\section*{Characteristic velocity for a crystal-anisotropic rate}

\subsection*{Conventions and premises}

A two-dimensional profile is the zero line of $\phi(\mathbf x,t)$, with $\phi<0$ in the etchant and $\phi>0$ in the solid. Where $\mathbf p=\nabla\phi\neq 0$, write $\mathbf p=r\,\mathbf n(\theta)$ with $r=|\mathbf p|$ and
\begin{equation}
\mathbf n=(\cos\theta,\sin\theta),\qquad \mathbf t=(-\sin\theta,\cos\theta).
\end{equation}
The normal $\mathbf n$ points into the solid. The front advances along $\mathbf n$ at the rate $F(\theta)>0$, which depends on orientation alone and is $2\pi$-periodic and twice continuously differentiable. A prime denotes $d/d\theta$. The level-set equation is
\begin{equation}
\phi_t+H(\nabla\phi)=0,\qquad H(\mathbf p)=r\,F(\theta),\qquad H(0)=0.
\label{eq:ls}
\end{equation}

On a grid with spacings $\Delta x,\Delta y$, let $p^\pm$ and $q^\pm$ be the forward ($+$) and backward ($-$) differences of $\phi$ along $x$ and $y$. The Lax--Friedrichs scheme with constant dissipation coefficients $\alpha_x,\alpha_y$ is
\begin{equation}
\phi^{\rm new}=\phi-\Delta t\left[H\!\left(\tfrac{p^++p^-}{2},\tfrac{q^++q^-}{2}\right)-\tfrac{\alpha_x}{2}(p^+-p^-)-\tfrac{\alpha_y}{2}(q^+-q^-)\right].
\label{eq:lf}
\end{equation}
It is called monotone if $\phi^{\rm new}$ is a nondecreasing function of each of the five old values it contains, for all grid data.

\subsection*{Statement}

\textbf{(a) Velocity.} For $\mathbf p\ne0$ the characteristic velocity is
\begin{equation}
\mathbf V(\theta)=\nabla_{\mathbf p}H=F\,\mathbf n+F'\,\mathbf t,\qquad |\mathbf V|=\sqrt{F^2+F'^2}.
\label{eq:V}
\end{equation}
As long as $\phi$ is twice continuously differentiable with $\nabla\phi\neq0$, points moving with $\mathbf V$ keep their value of $\phi$ and their normal.

\textbf{(b) Dissipation and time step.} Let
\begin{equation}
L_x=\max_\theta|F\cos\theta-F'\sin\theta|,\qquad L_y=\max_\theta|F\sin\theta+F'\cos\theta|.
\label{eq:L}
\end{equation}
The scheme (\ref{eq:lf}) is monotone if and only if
\begin{equation}
\alpha_x\ge L_x,\qquad \alpha_y\ge L_y,\qquad \Delta t\left(\frac{\alpha_x}{\Delta x}+\frac{\alpha_y}{\Delta y}\right)\le 1.
\label{eq:mono}
\end{equation}
The choice $\alpha_x=\alpha_y=S$ with $S=\max_\theta|\mathbf V|$ satisfies the first two conditions for every orientation of the grid relative to the crystal, and no smaller common value does.

\textbf{(c) When the rate alone suffices.} If $F+F''\ge0$ for all $\theta$, then $S=\max_\theta F$. Hence $S>\max_\theta F$ requires $F+F''<0$ for some orientation.

\subsection*{Proof of (a)}

In polar coordinates of the $\mathbf p$ plane the gradient is $\mathbf n\,\partial_r+\mathbf t\,r^{-1}\partial_\theta$. Applied to $H=rF(\theta)$ it gives
\begin{equation}
\nabla_{\mathbf p}H=\mathbf n\,F+\mathbf t\,\frac{1}{r}\,rF'=F\,\mathbf n+F'\,\mathbf t .
\end{equation}
Since $\mathbf n$ and $\mathbf t$ are orthonormal, the magnitude in (\ref{eq:V}) follows. The Cartesian components of $\mathbf V$ are
\begin{equation}
V_x=F\cos\theta-F'\sin\theta,\qquad V_y=F\sin\theta+F'\cos\theta .
\label{eq:comp}
\end{equation}

Differentiate (\ref{eq:ls}) with respect to $x_k$ and use $\partial_k p_j=\partial_j p_k$:
\begin{equation}
\partial_t p_k+\sum_j V_j\,\partial_j p_k=0 .
\end{equation}
The left side is the rate of change of $p_k$ along a path with $d\mathbf x/dt=\mathbf V$. Thus $\mathbf p$, and with it $\theta$ and $\mathbf V$, is constant on the path, which is a straight line. On the same path
\begin{equation}
\frac{d\phi}{dt}=\phi_t+\mathbf V\cdot\mathbf p=-rF+rF=0,
\end{equation}
because $\mathbf V\cdot\mathbf n=F$. A point of the zero line therefore stays on it. The normal component of its velocity is the etch rate $F$; the tangential component $F'$ carries the orientation along the profile.

\subsection*{Proof of (b)}

The central difference $(p^++p^-)/2$ contains the right and left neighbours $\phi_E,\phi_W$ and not the centre value $\phi_C$:
\begin{equation}
\frac{p^++p^-}{2}=\frac{\phi_E-\phi_W}{2\Delta x},\qquad p^+-p^-=\frac{\phi_E-2\phi_C+\phi_W}{\Delta x}.
\end{equation}
The same holds along $y$. Differentiation of (\ref{eq:lf}) gives
\begin{equation}
\frac{\partial\phi^{\rm new}}{\partial\phi_E}=\frac{\Delta t}{2\Delta x}(\alpha_x-V_x),\qquad
\frac{\partial\phi^{\rm new}}{\partial\phi_W}=\frac{\Delta t}{2\Delta x}(\alpha_x+V_x),
\label{eq:EW}
\end{equation}
\begin{equation}
\frac{\partial\phi^{\rm new}}{\partial\phi_C}=1-\Delta t\left(\frac{\alpha_x}{\Delta x}+\frac{\alpha_y}{\Delta y}\right),
\label{eq:C}
\end{equation}
with $V_x$ taken at the direction of the central-difference gradient. The derivatives with respect to the two neighbours along $y$ follow from (\ref{eq:EW}) by replacing $x$ with $y$.

\emph{Sufficiency.} Under (\ref{eq:mono}) all these derivatives are nonnegative. If one neighbour value varies while the others are fixed, the central-difference gradient vanishes for at most one value of it. There $H$ need not be differentiable, but it is continuous, so $\phi^{\rm new}$ is nondecreasing across that value too.

\emph{Necessity.} If $\alpha_x<L_x$, take an angle at which $|V_x|=L_x$ and grid data that are linear with gradient $\mathbf n$ at this angle. One of the derivatives in (\ref{eq:EW}) is then negative. The argument for $\alpha_y$ is the same. By (\ref{eq:C}), $\phi^{\rm new}$ is linear in $\phi_C$, and its slope is nonnegative if and only if the last condition of (\ref{eq:mono}) holds.

\emph{Grid orientation.} For a grid axis along a unit vector $\mathbf e$, the required coefficient is $\max_\theta|\mathbf e\cdot\mathbf V(\theta)|\le S$. Equality occurs when $\mathbf e$ is parallel to $\mathbf V$ at an angle where $|\mathbf V|=S$. Hence $S$ is the smallest common value that serves every orientation.

Monotonicity yields stability in the maximum norm. Let two sets of grid data $\phi,\psi$ differ by at most $m$ at any node. Then $\phi\le\psi+m$. Adding a constant to the old data adds the same constant to the new data, since (\ref{eq:lf}) otherwise contains differences. Monotonicity gives $\phi^{\rm new}\le\psi^{\rm new}+m$, and exchanging the two sets gives $|\phi^{\rm new}-\psi^{\rm new}|\le m$.

\subsection*{Proof of (c)}

With $\mathbf n'=\mathbf t$ and $\mathbf t'=-\mathbf n$,
\begin{equation}
\mathbf V'=F'\mathbf n+F\mathbf t+F''\mathbf t-F'\mathbf n=(F+F'')\,\mathbf t,
\label{eq:Vp}
\end{equation}
and therefore
\begin{equation}
\frac{d}{d\theta}|\mathbf V|^2=2\,\mathbf V\cdot\mathbf V'=2F'(F+F'').
\end{equation}
Let $F+F''\ge0$ throughout. Take an angle $\theta_0$ with $F'(\theta_0)>0$. Because $F$ is periodic, $F'$ has a next zero $\theta_1>\theta_0$. Between them $|\mathbf V|^2$ does not decrease, so $|\mathbf V(\theta_0)|\le|\mathbf V(\theta_1)|=F(\theta_1)\le\max F$. If $F'(\theta_0)<0$, the same argument runs towards smaller angles. If $F'(\theta_0)=0$, then $|\mathbf V(\theta_0)|=F(\theta_0)$. Thus $S\le\max F$. Since $|\mathbf V|\ge F$, also $S\ge\max F$, which proves (c).

\subsection*{A model rate between (100) and (110)}

Consider a silicon profile uniform along $[001]$, etched in TMAH, and measure $\theta$ from $[100]$ towards $[010]$. Then $\theta=0$ is a (100) surface and $\theta=\pi/k$, with $k=$ 4, a (110) surface. As a model, interpolate between their rates $R_{100}$ and $R_{110}>R_{100}>0$ by
\begin{equation}
F=R_{100}\cos^2\frac{k\theta}{2}+R_{110}\sin^2\frac{k\theta}{2}=M-A\cos k\theta,
\end{equation}
\begin{equation}
M=\frac{R_{110}+R_{100}}{2},\qquad A=\frac{R_{110}-R_{100}}{2}.
\end{equation}
Then $F'=kA\sin k\theta$ and $F+F''=M+(k^2-1)A\cos k\theta$. The latter becomes negative for some orientation if and only if $(k^2-1)A>M$. Since $(k^2-1)A-M=7R_{110}-8R_{100}$, this means $R_{110}/R_{100}>8/7$.

With $c=\cos k\theta$, completing the square gives
\begin{equation}
|\mathbf V|^2=(M-Ac)^2+k^2A^2(1-c^2)
=\frac{k^2M^2}{k^2-1}+k^2A^2-(k^2-1)A^2\left(c+\frac{M}{(k^2-1)A}\right)^2 .
\end{equation}
For $(k^2-1)A>M$ the square vanishes at an attainable $c$, so that
\begin{equation}
S=\sqrt{\frac{k^2M^2}{k^2-1}+k^2A^2},\qquad \theta_*=\frac1k\arccos\!\left(-\frac{M}{(k^2-1)A}\right).
\label{eq:S}
\end{equation}
At $c=-1$ the speed is $R_{110}=\max F$, and hence
\begin{equation}
S^2-R_{110}^2=\frac{\left[(k^2-1)A-M\right]^2}{k^2-1}>0 .
\end{equation}

For a grid with $x$ along $[100]$ and $y$ along $[010]$, (\ref{eq:Vp}) gives $V_x'=-(F+F'')\sin\theta$. The model rate is unchanged under $\theta\to-\theta$ and $\theta\to\pi-\theta$, so $|V_x|$ is too, and $0\le\theta\le\pi/2$ suffices. The candidates for the maximum are the ends, where $V_x=R_{100}$ and $V_x=0$, and the zeros $\theta_*$ and $\pi/2-\theta_*$ of $F+F''$. With $F_*=F(\theta_*)=k^2M/(k^2-1)$ and $F'_*=F'(\theta_*)=kA\sin k\theta_*$,
\begin{equation}
V_x(\theta_*)=F_*\cos\theta_*-F'_*\sin\theta_*,\qquad
V_x(\pi/2-\theta_*)=F_*\sin\theta_*+F'_*\cos\theta_* .
\label{eq:cand}
\end{equation}
The second expression uses $F'(\pi/2-\theta)=-F'(\theta)$. The coefficient $L_x$ is the largest magnitude among the candidates, and $L_y=L_x$ because $V_y(\pi/2-\theta)=V_x(\theta)$.

\subsection*{Numerical illustration}

Take the assumed rates $R_{100}=$ 10 nm/s and $R_{110}=$ 20 nm/s and a square grid with spacing $h=$ 10 nm. The results below belong to this model. Here $M=$ 15 nm/s and $A=$ 5 nm/s, so $(k^2-1)A>M$.

From (\ref{eq:S}), $\theta_*=$ 25.4 degrees and $S=$ 25.3 nm/s, which exceeds the largest etch rate, $R_{110}$. At $\theta_*$ the etch rate itself is 16 nm/s.

The two values in (\ref{eq:cand}) are 6.05 nm/s and 24.6 nm/s. The second is the largest candidate, so $L_x=L_y=$ 24.6 nm/s. With $\alpha_x=\alpha_y=L_x$, condition (\ref{eq:mono}) becomes
\begin{equation}
\Delta t\le\frac{h}{2L_x}=\text{0.204 s}.
\end{equation}
The coefficient $S$, which serves every grid orientation, gives $h/(2S)=$ 0.198 s.

Using the largest etch rate instead, $\alpha_x=\alpha_y=R_{110}$, would suggest the longer step $\Delta t=h/(2R_{110})=$ 0.250 s. For a central-difference gradient at the angle $\pi/2-\theta_*$, (\ref{eq:EW}) then gives
\begin{equation}
\frac{\partial\phi^{\rm new}}{\partial\phi_E}=\frac{\Delta t}{2h}\left(R_{110}-L_x\right)=-\,\text{0.0570}.
\end{equation}
The negative sign shows that this choice is not monotone. Shortening the step does not restore monotonicity, because the sign in (\ref{eq:EW}) is that of $\alpha_x-V_x$; the dissipation coefficient has to be raised to $L_x$.

The characteristic speed $|\mathbf V|$ and the velocity component $V_x$ are compared with the etch rate $F$ as functions of $\theta$, for $R_{100}=$ 10 nm/s and $R_{110}=$ 20 nm/s. The etch rate nowhere exceeds $R_{110}$, whereas $|\mathbf V|$ rises above it on both sides of the (110) orientation. The component $V_x$ does so only on the side of larger $\theta$, where its maximum sets $L_x$.

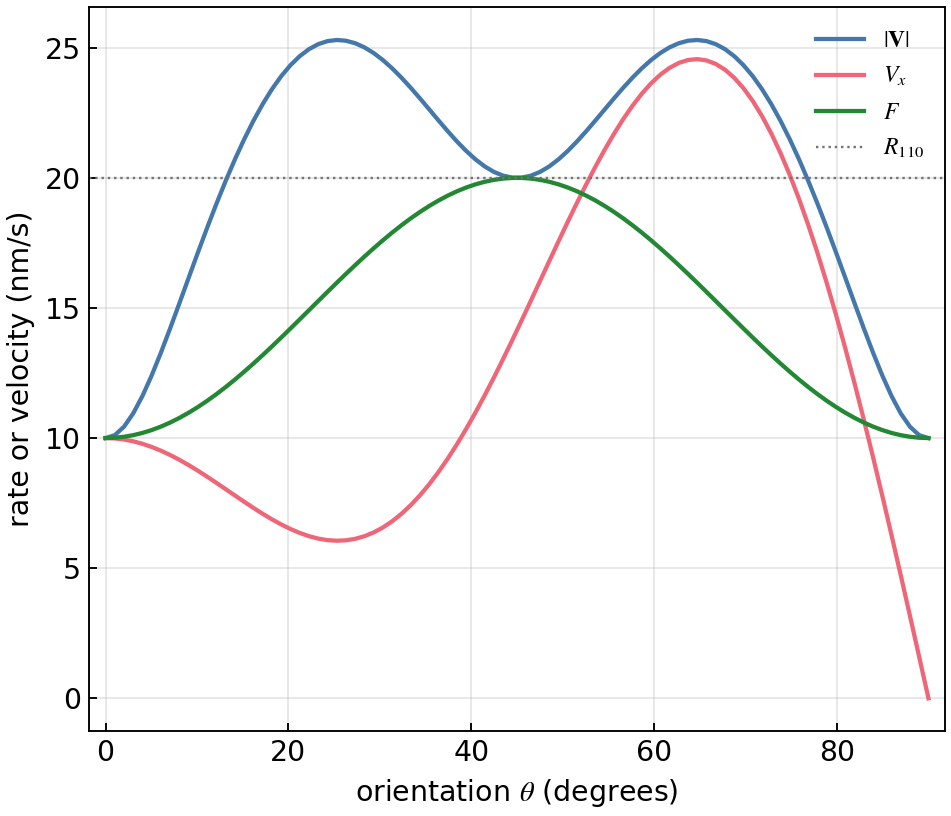

